# Why does Catalan's constant appear in the diffusion cross-talk at a pixel edge?

**Question.** I am modelling a back-illuminated silicon pixel of pitch $p$. Between the back surface and the depletion region lies a field-free layer of thickness $d$, with $d$ much smaller than $p$. Light of short wavelength covers the pixel uniformly and is absorbed at the back surface, which is passivated. The carriers then diffuse through the layer, and some of them are collected on the far side of the pixel edge. I was told that the fraction lost across one straight edge is

$$\eta=\frac{4G}{\pi^2}\,\frac dp ,$$

with $G$ Catalan's constant. How does this follow from the diffusion problem, and what does it give for a pitch of 10 µm, a field-free thickness of 1 µm and a wavelength of 400 nm?

---

**Answer.** The formula follows in three moves. First, find the probability that a carrier born at a given distance from the edge is collected beyond it. Second, average this probability over the pixel. Third, recognise the remaining integral as

$$G=\sum_{n=0}^{\infty}\frac{(-1)^n}{(2n+1)^2}=0.915966.$$

The prefactor is $4G/\pi^2=0.3712$.

## Premises and conventions

Let $z$ be the depth measured from the back surface, so that the field-free layer is $0<z<d$. Let $x$ run along the surface, perpendicular to the edge. The edge is the line $x=0$, the illuminated pixel of interest occupies $-p<x<0$, and its neighbour lies at $x>0$.

1. Carriers move independently by isotropic diffusion with a constant coefficient $D$. There is no electric field in the layer, and the layer continues unchanged under all pixels.
2. The passivated back surface $z=0$ reflects every carrier. There is no recombination, either there or in the bulk.
3. The plane $z=d$ collects every carrier that reaches it. The carrier is credited to the pixel whose interval contains its coordinate $x$ at that moment.
4. Every carrier starts at $z=0$, and its starting point is uniformly distributed over the pixel.

"Crossing the edge" means being collected at $x>0$. A carrier that wanders under the neighbour and returns before collection is therefore not counted. The coordinate $y$ along the edge plays no part in this criterion. Since diffusion along $y$ is independent of the motion in $x$ and $z$, the problem is two-dimensional.

## Step 1: replace the reflecting surface by a mirror image

Let $Z$ be the depth coordinate of a carrier that diffuses freely through $-d<Z<d$, without any surface at $Z=0$. Its distance $|Z|$ from the midplane has the same statistics as the depth $z$ of a carrier reflected at $z=0$. Reaching $z=d$ corresponds to reaching either $Z=d$ or $Z=-d$.

The original layer with one reflecting and one collecting face is thus equivalent to a layer of thickness $2d$ with two collecting faces. Carriers generated at the back surface start on its midplane.

Let $P(x,Z)$ be the probability that a carrier starting at $(x,Z)$ is collected at a positive coordinate.

## Step 2: turn the probability into a boundary-value problem

Suppose a bounded function $H(x,Z)$ satisfies

$$\frac{\partial^2H}{\partial x^2}+\frac{\partial^2H}{\partial Z^2}=0 \quad\text{for } |Z|<d,$$

and takes these values on both faces $Z=\pm d$:

$$H=1\ \text{ for } x>0,\qquad H=0\ \text{ for } x<0 .$$

Then $H=P$. To see this, follow a carrier until it first reaches $|Z|=d-\epsilon$. Before that moment, the mean of $H$ over the carrier's random position changes at the rate given by the mean of $D\nabla^2H$, which is zero. The starting value of $H$ therefore equals its mean at the stopping point.

Now let $\epsilon\to0$. The carrier reaches a face with probability one, because diffusion in a finite interval of $Z$ leaves that interval with probability one. Since $H$ is bounded, the limit may be taken inside the mean. The value at the landing point is 1 if $x>0$ and 0 if $x<0$.

The jump of $H$ at $x=0$ does no harm. The motion along $x$ is independent of the time at which the carrier reaches a face, and at any given positive time its displacement has a continuous Gaussian distribution. Landing exactly at $x=0$ has probability zero. Hence the starting value $H(x,Z)$ is the probability of landing at $x>0$.

The coefficient $D$ has dropped out. It sets how long collection takes, while no competing process, such as recombination, sets another time in this model.

## Step 3: solve the boundary-value problem with a conformal map

Put $\zeta=x+iZ$ and define

$$W=e^{\pi\zeta/2d}.$$

The argument of $W$ is $\pi Z/2d$, which lies between $-\pi/2$ and $\pi/2$. The layer is thus mapped onto the half-plane $\operatorname{Re}W>0$. The faces become the two halves of the imaginary axis:

$$W=\pm i\,e^{\pi x/2d}\quad\text{at } Z=\pm d .$$

Face points with $x<0$ land on the segment between $-i$ and $i$. Face points with $x>0$ land on the imaginary axis outside that segment.

Consider the angle under which this segment is seen from $W$,

$$\alpha=\arg(W+i)-\arg(W-i),$$

with both arguments taken between $-\pi/2$ and $\pi/2$. It is the imaginary part of $\ln(W+i)-\ln(W-i)$, an analytic function of $W$ in the half-plane. Since $W$ is an analytic function of $\zeta$, the angle $\alpha$ satisfies Laplace's equation in $x$ and $Z$.

On the segment the two arguments are $\pi/2$ and $-\pi/2$, so $\alpha=\pi$. On the rest of the imaginary axis the two arguments are equal, so $\alpha=0$. The function $1-\alpha/\pi$ is bounded, harmonic and has the required boundary values. By Step 2,

$$P=1-\frac{\alpha}{\pi}.$$

For an explicit form, multiply numerator and denominator of $(W+i)/(W-i)$ by the complex conjugate of the denominator. The new denominator is positive, so $\alpha$ is the argument of

$$(W+i)(W^*+i)=|W|^2-1+i(W+W^*) .$$

Inserting $W$ gives

$$|W|^2-1=2e^{\pi x/2d}\sinh\frac{\pi x}{2d},\qquad
W+W^*=2e^{\pi x/2d}\cos\frac{\pi Z}{2d}.$$

The common positive factor does not affect the angle. With $\cos(\pi Z/2d)>0$ inside the layer,

$$P(x,Z)=\frac12+\frac1\pi\arctan\!\left[\frac{\sinh(\pi x/2d)}{\cos(\pi Z/2d)}\right].$$

This expression is even in $Z$, as the mirror construction requires.

## Step 4: specialise to absorption at the back surface

A carrier born at the back surface, at distance $s$ inside the edge, starts at $x=-s$ and $Z=0$. Then $W=e^{-\pi s/2d}$ is real, and the segment is seen under the angle $\alpha=2\arctan(1/W)$. Using $\arctan(1/W)=\pi/2-\arctan W$ for $W>0$,

$$Q(s)\equiv P(-s,0)=\frac2\pi\arctan\!\left(e^{-\pi s/2d}\right).$$

At the edge itself $Q(0)=1/2$, as symmetry demands. Far inside the pixel, $\arctan t<t$ for positive $t$ gives

$$Q(s)<\frac2\pi e^{-\pi s/2d}.$$

The decay length of this bound is $2d/\pi$. It is set by the thickness of the layer.

The derivative of $Q$ also yields the distribution of the lateral displacement $X$ between birth and collection. Since $Q(s)$ is the probability that $X>s$, the probability density is

$$f(X)=-Q'(X)=\frac1{2d}\,\operatorname{sech}\frac{\pi X}{2d}.$$

The same expression holds for negative $X$ by mirror symmetry.

## Step 5: average over the pixel

Uniform illumination gives $s$ the constant density $1/p$ on $0<s<p$. The fraction of the pixel's carriers collected beyond the edge is therefore

$$\eta_p=\frac1p\int_0^pQ(s)\,ds
=\frac{2}{\pi p}\int_0^p\arctan\!\left(e^{-\pi s/2d}\right)ds .$$

Substitute $t=e^{-\pi s/2d}$, for which $ds=-(2d/\pi)\,dt/t$. The lower limit $s=0$ becomes $t=1$, and the upper limit becomes

$$\tau=e^{-\pi p/2d}.$$

Reversing the limits removes the minus sign:

$$\eta_p=\frac{4d}{\pi^2p}\int_\tau^1\frac{\arctan t}{t}\,dt .$$

One factor $2/\pi$ comes from the collection probability and the other from the change of variable. Together they make the $4/\pi^2$ of the final law.

## Step 6: Catalan's constant

Define

$$T(\tau)=\int_0^\tau\frac{\arctan t}{t}\,dt .$$

For $0<t<1$ the arctangent series gives

$$\frac{\arctan t}{t}=\sum_{n=0}^{\infty}\frac{(-1)^n t^{2n}}{2n+1}.$$

This series alternates and its terms decrease in size. The error after $N$ terms is therefore at most $t^{2N}/(2N+1)$. Integrated from 0 to 1, that error is at most $1/(2N+1)^2$, which tends to zero. Integration term by term is thus justified, and

$$T(1)=\sum_{n=0}^{\infty}\frac{(-1)^n}{(2n+1)^2}=G .$$

The fraction for any pitch under the stated premises is

$$\eta_p=\frac{4d}{\pi^2p}\,[\,G-T(\tau)\,].$$

For $p/d\to\infty$, $\tau$ and $T(\tau)$ tend to zero. The leading law is

$$\boxed{\;\eta=\frac{4G}{\pi^2}\,\frac dp=0.371\,\frac dp\;}$$

An equivalent reading is that $\eta p$ is the width of a strip along the edge whose entire carrier production equals the number collected beyond the edge. This width is $4Gd/\pi^2$, independent of the pitch in the wide-pixel limit. Doubling the pitch halves the fraction because the same strip is divided by twice the pixel width.

## Step 7: what "wide pixel" means

Since $0<\arctan t<t$, the omitted term satisfies $0<T(\tau)<\tau$. Replacing $\eta_p$ by $\eta$ overestimates the fraction, and the overestimate relative to $\eta$ obeys

$$0<\frac{\eta-\eta_p}{\eta}<\frac{e^{-\pi p/2d}}{G}.$$

The correction is exponentially small in $p/d$.

The definition of $\eta_p$ includes carriers that travel past the adjacent pixel and are collected farther away. If the adjacent pixel also has width $p$, such carriers must move a distance greater than $s+p$. Their fraction is

$$\frac1p\int_0^pQ(s+p)\,ds=\frac{4d}{\pi^2p}\,[\,T(\tau)-T(\tau^2)\,].$$

Subtracting it gives the fraction received by the adjacent pixel alone:

$$\eta_{\rm adj}=\frac{4d}{\pi^2p}\,[\,G-2T(\tau)+T(\tau^2)\,].$$

It has the same wide-pixel limit. The law can therefore be read either as loss across the edge or as transfer to the adjacent pixel.

Step 7 is illustrated by plotting $\eta$, $\eta_p$ and $\eta_{\rm adj}$ against $p/d$, for uniform illumination and carriers born at the back surface. The three curves merge as the pixel becomes wide, while for narrow pixels the law lies above both finite-pitch fractions. At $p=d$ it gives 0.371, compared with 0.287 for all carriers collected beyond the edge and 0.221 for the adjacent pixel alone.

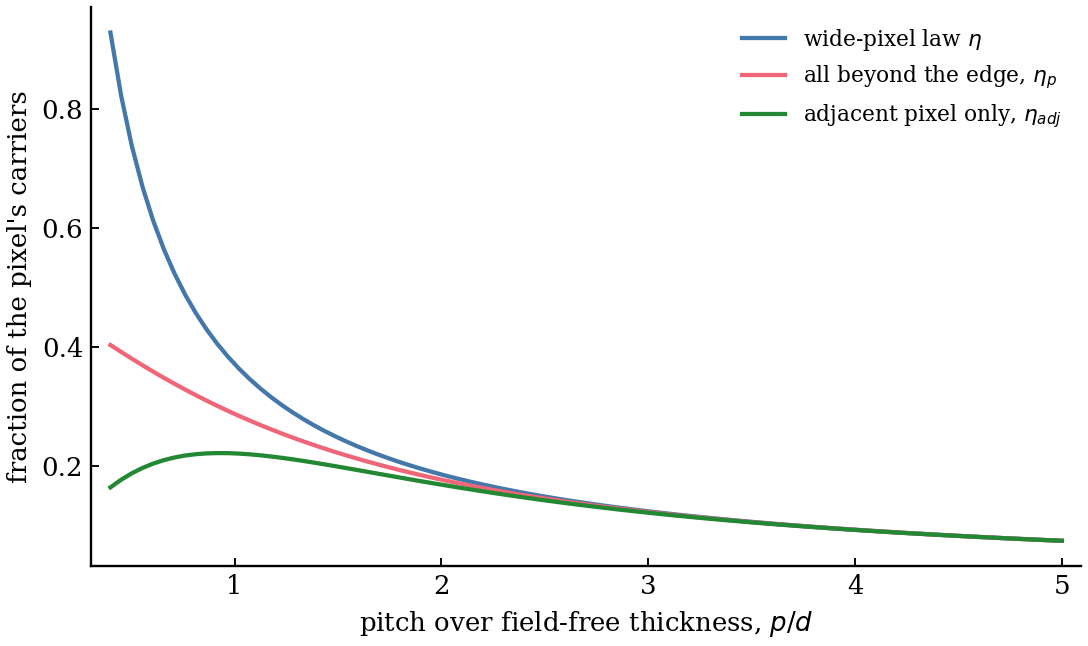

## Step 8: a second route to the constant, and the effect of starting depth

The closed form of $P$ also shows what happens when carriers start below the back surface. For a common starting depth $z$, let

$$m(z)=\int_{-\infty}^{0}P(x,z)\,dx .$$

In the wide-pixel limit the fraction across the edge is $m(z)/p$. Surface absorption corresponds to $m(0)$.

For $z<d$ the derivatives of $P$ decay exponentially as $x\to-\infty$, so differentiation under the integral is allowed. Laplace's equation then gives

$$m''(z)=-\int_{-\infty}^{0}\frac{\partial^2P}{\partial x^2}\,dx
=-\left.\frac{\partial P}{\partial x}\right|_{x=0}
=-\frac{1}{2d\cos(\pi z/2d)}.$$

Reflection at the back surface gives $m'(0)=0$. Two integrations yield

$$m(z)=m(0)-\frac1{2d}\int_0^z\frac{z-t}{\cos(\pi t/2d)}\,dt .$$

A carrier that starts on the collecting plane at $x<0$ is collected at once on its own side. Thus $m(z)\to0$ as $z\to d$. The limit may be taken inside the integral defining $m$, because $P(x,z)\le P(x,0)$ for $x<0$ and $P(x,0)$ has a finite integral.

Setting $z=d$ and substituting $v=\pi(d-t)/2d$ gives

$$m(0)=\frac{2d}{\pi^2}\int_0^{\pi/2}\frac{v}{\sin v}\,dv .$$

With $t=\tan(v/2)$, one has $v=2\arctan t$ and $dv/\sin v=dt/t$. The integral becomes $2T(1)=2G$, and again $m(0)=4Gd/\pi^2$. This route fixes the constant from the condition at the collecting plane, without averaging $Q(s)$.

The integral subtracted from $m(0)$ is positive. Starting deeper therefore lowers the cross-talk. Because $1/\cos(\pi t/2d)$ grows from 1 to its value at $t=z$, the reduction has the bounds

$$\frac{z^2}{4d}\le m(0)-m(z)\le\frac{z^2}{4d\cos(\pi z/2d)} .$$

For starting depths much smaller than $d$, the reduction is thus quadratic in $z/d$ relative to $m(0)$.

## Step 9: more than one edge

By mirror symmetry, an equally illuminated neighbour sends as many carriers back on average as it receives. The mean signals of the two pixels are unchanged by this exchange. The fraction $\eta$ counts the carriers exchanged in one direction, so it describes mixing of the signals even when the net transfer is zero.

The pixel also has an edge at $x=-p$. Landing beyond one of these two edges excludes landing beyond the other, so their fractions add to $2\eta_p$.

For a square pixel, the two edges perpendicular to $y$ contribute another pair of events, each with fraction $\eta_p$. A carrier can land beyond an $x$ edge and a $y$ edge at once, in a diagonal neighbour. The total fraction $L$ that leaves the square pixel therefore satisfies

$$2\eta_p\le L\le4\eta_p .$$

In this square geometry, the one-edge law counts everything collected beyond the full straight line that contains the edge, including carriers that land diagonally.

## Numerical illustration

Take the pitch $p=10$ µm and the field-free thickness $d=1$ µm. At 400 nm the photon energy is $hc/\lambda=3.10$ eV. This exceeds the fundamental gap of silicon, 1.12 eV at 300 K (compiled value, Wing 2021), so a photon has enough energy to create an electron–hole pair. The model places all carrier generation at the back surface.

The strip width and the fraction across one edge are

$$\eta p=\frac{4G}{\pi^2}d=0.371\ \text{µm},\qquad
\eta=\frac{4G}{\pi^2}\frac dp=3.71\,\%.$$

For an assumed yield of 10000 carriers in the pixel, the mean number collected beyond one edge is 371. By Step 7, the relative error from the finite pitch is less than $e^{-\pi p/2d}/G=1.65 \times 10^{-7}$.

To test the premise of surface absorption, let all carriers start instead at an assumed depth of 100 nm. The formula of Step 8 then gives 3.69% across the edge, compared with 3.71% for generation at the surface.

For a square pixel with surface generation, the bounds of Step 9 place the total fraction leaving the pixel between 7.42% and 14.8%, to the printed precision.